# The Lifshitz–Rozentsveig line integral for the elastic Green's tensor

## The problem and the result

An infinite, homogeneous, linearly elastic solid is at rest under a body force density $\mathbf f$. Repeated Cartesian indices are summed, and the stress follows from the displacement $\mathbf u$ by $\sigma_{ik}=C_{iklj}\,\partial_l u_j$. The stiffness has the symmetries $C_{iklj}=C_{kilj}=C_{ljik}$, and the energy density $\tfrac12C_{iklj}\varepsilon_{ik}\varepsilon_{lj}$ is taken to be positive for every nonzero symmetric strain $\varepsilon$. Equilibrium reads $\partial_k\sigma_{ik}+f_i=0$.

A point force $\mathbf F$ at the origin produces the displacement $\mathbf u=G\mathbf F$, where the Green's tensor $G$ solves

$$C_{iklj}\,\partial_k\partial_l G_{jp}(\mathbf r)=-\delta_{ip}\,\delta(\mathbf r),\qquad G\to0\ \text{ as } r\to\infty. \tag{1}$$

For any real vector $\boldsymbol\xi$, define the Christoffel matrix

$$\Gamma_{ij}(\boldsymbol\xi)=C_{iklj}\,\xi_k\xi_l. \tag{2}$$

It is symmetric, even in $\boldsymbol\xi$ and homogeneous of degree two.

> **Predict.** Can $\Gamma(\boldsymbol\xi)$ be singular for a real nonzero $\boldsymbol\xi$?

It cannot. For a real vector $\mathbf a\ne0$, the number $\mathbf a\cdot\Gamma\mathbf a$ is twice the energy density of the strain $\varepsilon_{ik}=\tfrac12(a_i\xi_k+a_k\xi_i)$. This strain is nonzero, because $\varepsilon_{ik}\varepsilon_{ik}=\tfrac12[a^2\xi^2+(\mathbf a\cdot\boldsymbol\xi)^2]$. Hence $\Gamma$ is positive definite, and $\Gamma^{-1}$ is smooth and bounded on the unit sphere.

Write $\mathbf r=r\mathbf t$ with $|\mathbf t|=1$, and let $\boldsymbol\xi(\varphi)$ run once around the unit circle perpendicular to $\mathbf t$, with $\varphi$ the angle along it. The result to be derived is the Lifshitz–Rozentsveig formula

$$\boxed{\,G_{ij}(\mathbf r)=\frac{1}{8\pi^2r}\int_0^{2\pi}\big[\Gamma^{-1}(\boldsymbol\xi(\varphi))\big]_{ij}\,d\varphi\,} \tag{3}$$

## Route 1: Fourier transformation

### Transform and smooth the source

Use the convention $G(\mathbf r)=(2\pi)^{-3}\int\hat G(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}\,d^3k$. Each derivative becomes a factor $ik_l$, so (1) turns into $\Gamma(\mathbf k)\hat G=I$, with $I$ the unit matrix. Writing $\mathbf k=k\mathbf n$ with $|\mathbf n|=1$ gives $\hat G=k^{-2}\,\Gamma^{-1}(\mathbf n)$.

> **Predict.** Does the inverse transform fail to converge absolutely at small $k$ or at large $k$?

It fails at large $k$. The volume element $k^2\,dk\,d\Omega$ cancels the factor $k^{-2}$, which removes the singularity at the origin and leaves a radial integrand that does not decay. We therefore multiply $\hat G$ by $e^{-\eta k}$, with a length $\eta>0$, and call the inverse transform $G_\eta$. Differentiation under the integral shows that $G_\eta$ solves the differential equation in (1) with $\delta$ replaced by

$$\delta_\eta(\mathbf r)=\frac{1}{2\pi^2r}\int_0^\infty k\,e^{-\eta k}\sin kr\,dk=\frac{\eta}{\pi^2(\eta^2+r^2)^2}. \tag{4}$$

This source is positive, has unit volume integral and has the form $\eta^{-3}$ times a function of $r/\eta$. It therefore tends to $\delta(\mathbf r)$ as $\eta\to0$.

### Do the radial integral

Split the plane wave into a cosine and a sine. The sine is odd in $\mathbf n$ while $\Gamma^{-1}$ is even, so the sine drops out of the integral over directions. The remaining radial integral is

$$\int_0^\infty e^{-\eta k}\cos(k\,\mathbf n\cdot\mathbf r)\,dk=\frac{\eta}{\eta^2+(\mathbf n\cdot\mathbf r)^2},$$

and so

$$G_\eta(\mathbf r)=\frac{1}{8\pi^3}\oint\Gamma^{-1}(\mathbf n)\,\frac{\eta}{\eta^2+(\mathbf n\cdot\mathbf r)^2}\,d\Omega. \tag{5}$$

> **Predict.** Which directions $\mathbf n$ keep their weight as $\eta\to0$?

The weight tends to zero wherever $\mathbf n\cdot\mathbf r\neq0$ and grows as $1/\eta$ where $\mathbf n\cdot\mathbf r=0$. It concentrates on the great circle perpendicular to $\mathbf r$.

### Take the limit

Choose $\mathbf t$ as the polar axis and put $\mu=\mathbf n\cdot\mathbf t$, so that $d\Omega=d\mu\,d\varphi$. The integral around one circle of latitude,

$$M(\mu)=\int_0^{2\pi}\Gamma^{-1}\!\big(\mu\,\mathbf t+\sqrt{1-\mu^2}\,\boldsymbol\xi(\varphi)\big)\,d\varphi,$$

is a bounded continuous function of $\mu$. The substitution $\mu=(\eta/r)\tan\psi$ makes the weight uniform:

$$G_\eta=\frac{1}{8\pi^3}\int_{-1}^{1}\frac{\eta\,M(\mu)\,d\mu}{\eta^2+r^2\mu^2}=\frac{1}{8\pi^3r}\int_{-\psi_0}^{\psi_0}M\!\Big(\frac\eta r\tan\psi\Big)\,d\psi, \tag{6}$$

where $\psi_0=\arctan(r/\eta)$. As $\eta\to0$ at fixed $r>0$, the interval grows to length $\pi$ and the integrand tends to $M(0)$ at each fixed $\psi$. By dominated convergence,

$$G_\eta\to\frac{\pi M(0)}{8\pi^3r}=\frac{M(0)}{8\pi^2r},$$

which is (3).

> **Predict.** A limit taken at each $\mathbf r\neq0$ could miss a contribution concentrated at the origin. What rules this out?

Equation (6) gives the bound $\|G_\eta\|\le\max\|M\|/(8\pi^2r)$ for every $\eta$, and $1/r$ is locally integrable in three dimensions. The convergence therefore also holds in the sense of distributions. Derivatives pass to the limit in that sense, so (3) solves (1), source included.

The solution is unique. The difference $W$ of two solutions obeys $\Gamma(\mathbf k)\hat W=0$, so $\hat W$ is supported at $\mathbf k=0$. A distribution supported at one point is a finite sum of derivatives of the delta function, which makes $W$ a polynomial. A polynomial that vanishes at infinity is zero.

## Route 2: scaling and force balance

This route works in real space and uses no equation of Route 1. Its premise is that (1) has one and just one solution, and that this solution is smooth away from the origin.

### Fix the radial dependence

> **Predict.** If $G(\mathbf r)$ solves (1), which equations do $\lambda G(\lambda\mathbf r)$, with $\lambda>0$, and $G(-\mathbf r)$ solve?

Both solve (1). In the first case the prefactor and the two derivatives supply $\lambda^3$, and $\lambda^3\delta(\lambda\mathbf r)=\delta(\mathbf r)$. In the second case the two derivatives supply $(-1)^2$, and the delta function is even. Uniqueness then forces

$$G(\mathbf r)=\frac{g(\mathbf t)}{r},\qquad g(-\mathbf t)=g(\mathbf t), \tag{7}$$

with a smooth matrix function $g$ on the unit sphere. The first derivatives of $G$ are odd in $\mathbf r$ and fall as $r^{-2}$, and the second derivatives fall as $r^{-3}$.

### Balance the force on a slab

On a surface with outward unit normal $\mathbf n$, the traction due to a unit force along axis $p$ has the components

$$T_{ip}=n_kC_{iklj}\,\partial_lG_{jp}.$$

By (1) and the divergence theorem, $\oint T\,dS=-I$ for a closed surface around the origin. Take a flat cylinder centred on the origin, with axis $\mathbf n$, radius $L$ and faces at $\mathbf n\cdot\mathbf r=\pm h$.

> **Predict.** How is the force shared among the two faces and the curved wall when $L\to\infty$ at fixed $h$?

The wall has area $4\pi Lh$ and bears a traction of order $L^{-2}$, so its share is of order $h/L$ and vanishes. Inversion through the origin maps one face onto the other and reverses both the normal and the gradient of $G$. The two faces therefore carry equal forces, each tending to $-I/2$.

On the face at $+h$, split the gradient into normal and tangential parts, $\partial_l=n_l\partial_n+\partial_l^{\parallel}$. With definition (2),

$$T_{ip}=\Gamma_{ij}(\mathbf n)\,\partial_nG_{jp}+n_kC_{iklj}\,\partial_l^{\parallel}G_{jp}.$$

The divergence theorem in the plane converts the integral of the tangential derivative into an integral around the rim. Let $\mathbf m$ be the outward unit normal of the rim within the face, and $\beta$ its angle. Then (7) gives

$$\int_{\rm face}\partial_l^{\parallel}G\,dS=\int_0^{2\pi}m_l\,G(h\mathbf n+L\mathbf m)\,L\,d\beta\;\to\;\int_0^{2\pi}m_l\,g(\mathbf m)\,d\beta.$$

> **Predict.** The growing length of the rim has cancelled the decay of $G$. Does this term survive?

It does not: $m_l$ is odd and $g$ is even, so opposite points of the rim cancel. The normal derivative carries the whole force. Multiplying by $\Gamma^{-1}(\mathbf n)$ gives a sum rule for every direction $\mathbf n$ and every $h>0$:

$$\lim_{L\to\infty}\int_{\rm face}\partial_nG\,dS=-\tfrac12\,\Gamma^{-1}(\mathbf n). \tag{8}$$

The discarded terms are of order $h/L$ uniformly in $\mathbf n$, because $g$ and its derivatives are bounded on the sphere.

### Average over planes parallel to a chosen direction

The sum rule mixes the values of $g$ in many directions, whereas (3) concerns the single direction $\mathbf t$.

> **Predict.** Which averaging of $G$ leaves its value along $\mathbf t$ unchanged?

An average over rotations about $\mathbf t$ does, since these rotations leave every point of that axis fixed. Choose coordinates $x,y,z$ with $z$ along $\mathbf t$, let $\mathcal R_\varphi$ be the rotation by $\varphi$ about that axis, and define

$$\bar G(\mathbf r)=\frac1{2\pi}\int_0^{2\pi}G(\mathcal R_\varphi\mathbf r)\,d\varphi.$$

Here the argument is rotated while the matrix indices stay in a fixed frame, so no symmetry of the solid is needed. Each entry of $\bar G$ is a function of $\rho=\sqrt{x^2+y^2}$ and $z$, homogeneous of degree $-1$. On the axis $\bar G=g(\mathbf t)/|z|$.

The rotation $\mathcal R_\varphi$ carries the plane $x=h$ into the plane at distance $h$ with normal $\boldsymbol\xi(\varphi)$. Averaging (8) over these normals, which the uniform convergence permits, gives

$$\iint_{x=h}\partial_x\bar G\,dy\,dz=-\frac1{4\pi}\int_0^{2\pi}\Gamma^{-1}(\boldsymbol\xi(\varphi))\,d\varphi. \tag{9}$$

Since $\bar G$ is even in $x$, the derivative $\partial_x\bar G$ vanishes at $x=0$ away from the origin. On the plane $x=h$ it is therefore of order $h/r^3$ at large $r$. The left side of (9) converges absolutely, and we may integrate over $z$ first.

### Evaluate the plane integral

> **Predict.** How does homogeneity turn the integrand into a derivative with respect to $z$?

Euler's theorem for degree $-1$ reads $\rho\,\partial_\rho\bar G+z\,\partial_z\bar G=-\bar G$, that is, $\rho\,\partial_\rho\bar G=-\partial_z(z\bar G)$. With $\partial_x=(x/\rho)\,\partial_\rho$, the integrand on the plane becomes

$$\partial_x\bar G=-\frac{h}{h^2+y^2}\,\partial_z(z\bar G).$$

As $z\to\pm\infty$ at fixed $\rho$, the direction of $\mathbf r$ approaches $\pm\mathbf t$, so $z\bar G\to\pm g(\mathbf t)$ by (7). Therefore

$$\iint_{x=h}\partial_x\bar G\,dy\,dz=-2g(\mathbf t)\int_{-\infty}^{\infty}\frac{h\,dy}{h^2+y^2}=-2\pi\,g(\mathbf t). \tag{10}$$

Equating (9) and (10) gives

$$g(\mathbf t)=\frac1{8\pi^2}\int_0^{2\pi}\Gamma^{-1}(\boldsymbol\xi(\varphi))\,d\varphi,$$

and $G=g/r$ is again (3).

## What each route assumes

Both routes assume static linear elasticity in unbounded three-dimensional space, a stiffness independent of position, a displacement that vanishes at infinity, and an invertible $\Gamma(\boldsymbol\xi)$ for all real $\boldsymbol\xi\ne0$. Positive strain energy was used to secure the last condition. Neither route assumes any crystal symmetry.

**Route 1** treats $G$ as a tempered distribution, so that it has a Fourier transform. Constant stiffness makes the transformed equation algebraic, and three dimensions make the volume element cancel $k^{-2}$. The limit in (6) needs $\Gamma^{-1}$ to be bounded and continuous on the sphere. The existence of the solution, its uniqueness and its $1/r$ decay are conclusions.

**Route 2** assumes existence, uniqueness and smoothness away from the origin, and deduces the form (7) from them. Constant stiffness permits the scaling argument and lets $\Gamma(\mathbf n)$ leave the surface integral. Three dimensions give the degree $-1$, for which Euler's theorem yields a total derivative. The route needs no transform and no smoothing of the source, and it yields the sum rule (8) on the way.

> **Predict.** Does Route 2 by itself prove that (3) solves (1)?

It does not. It proves that a solution with the assumed properties must equal (3). Route 1 supplies those properties: it establishes existence and uniqueness, and its result is smooth for $\mathbf r\neq0$ because $\Gamma^{-1}$ is smooth and the circle turns smoothly with $\mathbf t$.

## The scalar analogue

Neither derivation used the size of the matrix $\Gamma$. Both therefore apply to $-\nabla\cdot(e\nabla G)=\delta(\mathbf r)$, where $e$ is a constant, symmetric, positive definite tensor such as the relative permittivity of a dielectric. Now $\Gamma$ is the number $\boldsymbol\xi\cdot e\,\boldsymbol\xi$.

Let $e_1$ and $e_2$ be the eigenvalues of the $2\times2$ block of $e$ in the plane perpendicular to $\mathbf t$. Measure $\varphi$ from the principal axis belonging to $e_1$. Taking $\tan\varphi$ as the variable in each quadrant gives

$$\int_0^{2\pi}\frac{d\varphi}{e_1\cos^2\varphi+e_2\sin^2\varphi}=\frac{2\pi}{\sqrt{e_1e_2}}. \tag{11}$$

> **Predict.** How can $e_1e_2$ be written without finding the principal axes?

It is the determinant of the block, and hence the cofactor of the diagonal entry of $e$ along $\mathbf t$. Cramer's rule gives $e_1e_2=(\det e)\,\mathbf t\cdot e^{-1}\mathbf t$. Equation (3) closes to

$$G(\mathbf r)=\frac{1}{4\pi\sqrt{\det e}\,\sqrt{\mathbf r\cdot e^{-1}\mathbf r}}, \tag{12}$$

which is $1/(4\pi r)$ for $e=I$.

## Closing the integral for a hexagonal crystal

### Factor the Christoffel matrix

From here on, $z=x_3$ lies along the hexagonal axis and $\rho$ is the distance from that axis. The five stiffnesses in Voigt notation are $C_{11}=C_{1111}$, $C_{33}=C_{3333}$, $C_{13}=C_{1133}$, $C_{44}=C_{2323}$ and $C_{66}=C_{1212}$, with $C_{1122}=C_{11}-2C_{66}$. This tensor is invariant under every rotation about the axis.

Put $q^2=\xi_1^2+\xi_2^2$ and $w=\xi_3$. In the radial, azimuthal and axial basis attached to $\boldsymbol\xi$, labelled $q,\chi,3$,

$$\Gamma=\begin{pmatrix}C_{11}q^2+C_{44}w^2&0&(C_{13}+C_{44})qw\\0&C_{66}q^2+C_{44}w^2&0\\(C_{13}+C_{44})qw&0&C_{44}q^2+C_{33}w^2\end{pmatrix}.$$

> **Predict.** What lets the entries of $\Gamma^{-1}$ be reduced to integrals of the type (11)?

The determinant $D$ of the coupled $q,3$ block is a quadratic form in $q^2$ and $w^2$, so it factors. With $Q_a=q^2+\nu_aw^2$, we have $D=C_{11}C_{44}Q_1Q_2$, where

$$\nu_1+\nu_2=\frac{C_{11}C_{33}-C_{13}^2-2C_{13}C_{44}}{C_{11}C_{44}},\qquad\nu_1\nu_2=\frac{C_{33}}{C_{11}}. \tag{13}$$

The azimuthal entry is $C_{66}Q_3$, with $\nu_3=C_{44}/C_{66}$. Take $\nu_1$ and $\nu_2$ to be real and distinct; they are then positive, because $D$ vanishes for no real direction. Partial fractions give

$$(\Gamma^{-1})_{33}=\frac{A_1}{Q_1}+\frac{A_2}{Q_2},\qquad(\Gamma^{-1})_{qq}=\frac{B_1}{Q_1}+\frac{B_2}{Q_2}, \tag{14}$$

$$A_1=\frac{C_{11}\nu_1-C_{44}}{C_{11}C_{44}(\nu_1-\nu_2)},\qquad B_1=\frac{C_{44}\nu_1-C_{33}}{C_{11}C_{44}(\nu_1-\nu_2)},$$

and $A_2$, $B_2$ follow by exchanging $\nu_1$ and $\nu_2$. The other Cartesian entries are

$$(\Gamma^{-1})_{11}=\frac{\xi_1^2}{q^2}(\Gamma^{-1})_{qq}+\frac{\xi_2^2}{q^2C_{66}Q_3},\qquad(\Gamma^{-1})_{13}=-\frac{(C_{13}+C_{44})\,\xi_1w}{D},$$

the $22$ entry, which is the $11$ entry with $\xi_1$ and $\xi_2$ exchanged, and the $12$ and $23$ entries, which are odd in $\xi_2$.

### Integrate around the circle

By the axial symmetry it suffices to take $\mathbf r=(\rho,0,z)=r(\sin\vartheta,0,\cos\vartheta)$, at first with $\rho$ and $z$ nonzero. The circle is

$$\boldsymbol\xi=(\cos\vartheta\cos\varphi,\ \sin\varphi,\ -\sin\vartheta\cos\varphi).$$

Write $\langle\Phi\rangle=(8\pi^2r)^{-1}\int_0^{2\pi}\Phi\,d\varphi$ and $R_a=\sqrt{\nu_a\rho^2+z^2}$. On the circle $Q_a=(R_a/r)^2\cos^2\varphi+\sin^2\varphi$. Equation (11) and the identity $Q_a-Q_b=(\nu_a-\nu_b)w^2$ give

$$\Big\langle\frac1{Q_a}\Big\rangle=\frac1{4\pi R_a},\qquad\Big\langle\frac{w^2}{Q_aQ_b}\Big\rangle=\frac{\rho^2}{4\pi R_aR_b(R_a+R_b)}. \tag{15}$$

> **Predict.** How do the terms containing $\xi_1$ and $1/q^2$ fit into (15)?

Perpendicularity to $\mathbf r$ means $\xi_1=-(z/\rho)\,w$, and $q^2$ is a factor $Q_b$ with $\nu_b=0$ and $R_b=|z|$. Using also $\xi_2^2=q^2-\xi_1^2$, we find

$$\Big\langle\frac{\xi_1^2}{q^2Q_a}\Big\rangle=\frac{|z|}{4\pi R_a(R_a+|z|)},\qquad\Big\langle\frac{\xi_2^2}{q^2Q_a}\Big\rangle=\frac1{4\pi(R_a+|z|)}.$$

The entries odd in $\xi_2$ integrate to zero, so $G_{12}=G_{23}=0$. The rest of the symmetric tensor is

$$\begin{aligned}4\pi G_{11}&=\sum_{a=1}^2\frac{B_a|z|}{R_a(R_a+|z|)}+\frac1{C_{66}(R_3+|z|)},\\4\pi G_{22}&=\sum_{a=1}^2\frac{B_a}{R_a+|z|}+\frac{|z|}{C_{66}R_3(R_3+|z|)},\\4\pi G_{33}&=\frac{A_1}{R_1}+\frac{A_2}{R_2},\\4\pi G_{13}&=\frac{(C_{13}+C_{44})\,\rho z}{C_{11}C_{44}\,R_1R_2(R_1+R_2)}.\end{aligned} \tag{16}$$

Continuity extends (16) to $\rho=0$ and to $z=0$, and the case $\nu_1=\nu_2$ follows as a limit. Both sides of (11) are analytic in $e_1$ away from zero and the negative real axis. Hence (16) also holds for a complex conjugate pair $\nu_1,\nu_2$, with $\operatorname{Re}R_a>0$.

### A model hexagonal wiring metal

Take a model wiring metal, treated as an unbounded single crystal, with the assumed stiffnesses $C_{11}$ = 300 GPa, $C_{33}$ = 350 GPa, $C_{13}$ = 100 GPa, $C_{44}$ = 80 GPa and $C_{66}$ = 90 GPa. They satisfy the conditions for positive strain energy, $C_{44}>0$, $C_{11}>C_{66}>0$ and $(C_{11}-C_{66})C_{33}>C_{13}^2$. Equation (13) gives $\nu_1$ = 2.89 and $\nu_2$ = 0.404, while $\nu_3$ = 0.889.

For a force of magnitude $F$ = 10⁻⁷ N and a distance $r$ = 10 nm, (16) gives these displacements of the model, in pm:

| $\vartheta$ | $FG_{11}$ | $FG_{22}$ | $FG_{33}$ | $FG_{13}$ |
|---|---|---|---|---|
| $0$ | 5.75 | 5.75 | 9.95 | 0 |
| $\pi/6$ | 6.45 | 5.80 | 8.06 | 1.08 |
| $\pi/3$ | 8.11 | 5.81 | 6.01 | 0.973 |
| $\pi/2$ | 9.38 | 5.74 | 5.31 | 0 |

> **Predict.** A force acts along the hexagonal axis. Which stiffness sets the displacement at a point on that axis?

It is the shear stiffness $C_{44}$. For $\mathbf r$ along the axis, the circle in (3) lies in the basal plane, where $w=0$ and $(\Gamma^{-1})_{33}=1/C_{44}$. The displacement is $F/(4\pi C_{44}r)$ = 9.95 pm, in agreement with the first row of the table.

The closed form (16) carries this axial value to every direction, and the plot follows its three diagonal entries from the axis to the basal plane for the model metal, at $F$ = 10⁻⁷ N and $r$ = 10 nm. The displacement $FG_{33}$ falls from $F/(4\pi C_{44}r)$ = 9.95 pm to 5.31 pm. The other two entries coincide on the axis, as the symmetry requires; away from it $FG_{11}$ rises to 9.38 pm, while $FG_{22}$, for which the force stays perpendicular to $\mathbf r$, remains close to 5.7 pm.

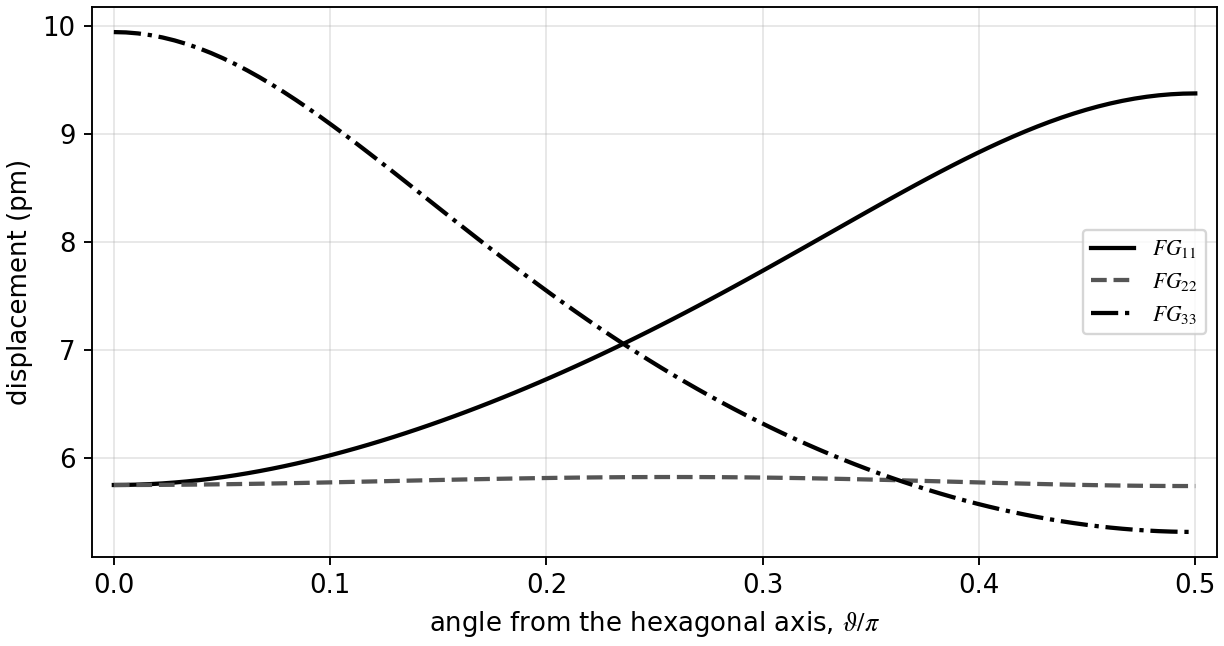

> **Predict.** Which stiffness sets the integral of $\partial_zG_{33}$ over a plane $z=h>0$?

The sum rule (8) predicts $-1/(2C_{33})$. Direct integration of (16) gives

$$\int_0^\infty\partial_zG_{33}\,2\pi\rho\,d\rho=-\frac12\Big(\frac{A_1}{\nu_1}+\frac{A_2}{\nu_2}\Big).$$

By (14), the bracket is $(\Gamma^{-1})_{33}$ at $q=0$, $w=1$, which equals $1/C_{33}$. The closed form thus reproduces the force balance of Route 2.